# Why a lattice wave cannot scatter an electron into just any state

Freeze a wave of wavevector $q$ into a periodic chain of six cells with spacing $a$, moving one ion in each cell at $R_p = pa$ by an amount proportional to $\cos(qR_p)$. To first order, each displaced ion adds an arrow to the amplitude for scattering an electron from crystal momentum $k$ to $k'$. The displacement sets the arrow's length and sign; the electron states turn it by $-(k'-k)R_p$.

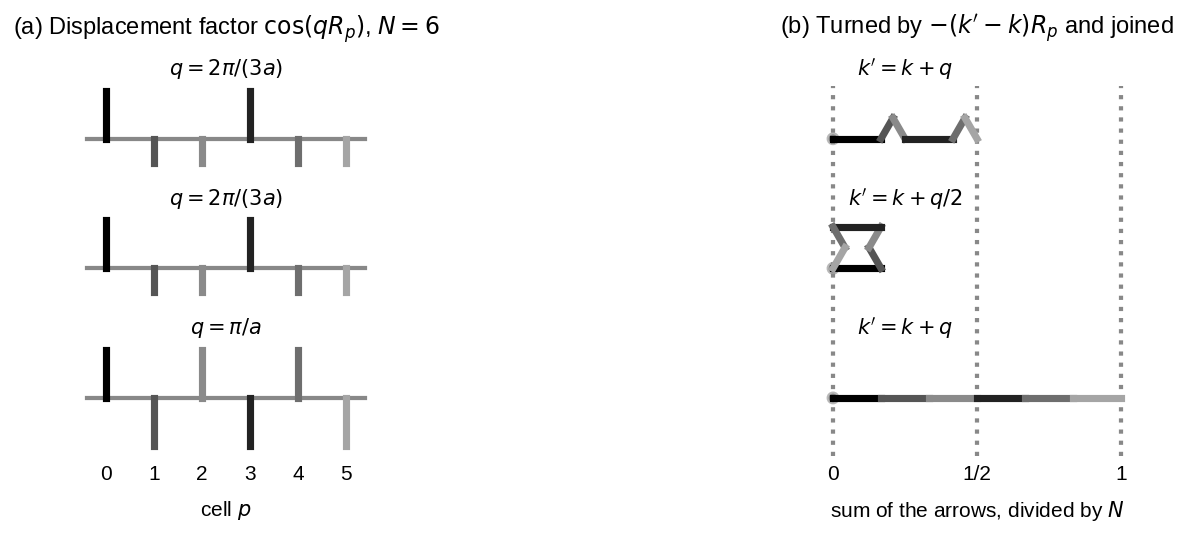

In the middle row of (b), follow the chain from the grey dot. No arrow is zero, yet the chain closes. The two long dark sides show why: they belong to cells 0 and 3, which are displaced alike in (a), but the electron phase has turned by $3a\cdot q/2=\pi$ between them. Cells 1 and 4 cancel in the same way, as do 2 and 5. The scattering vanishes by symmetry, however strong the potential of each ion.

For $k'=k+q$, the turn points an arrow left only where the displacement is negative, and that sign flips it. So every arrow advances the chain. Compare where the top and bottom chains end. A standing wave also scatters to $k-q$, which takes the top chain's missing share. At $q=\pi/a$, $k+q$ and $k-q$ are the same state, and nothing is divided.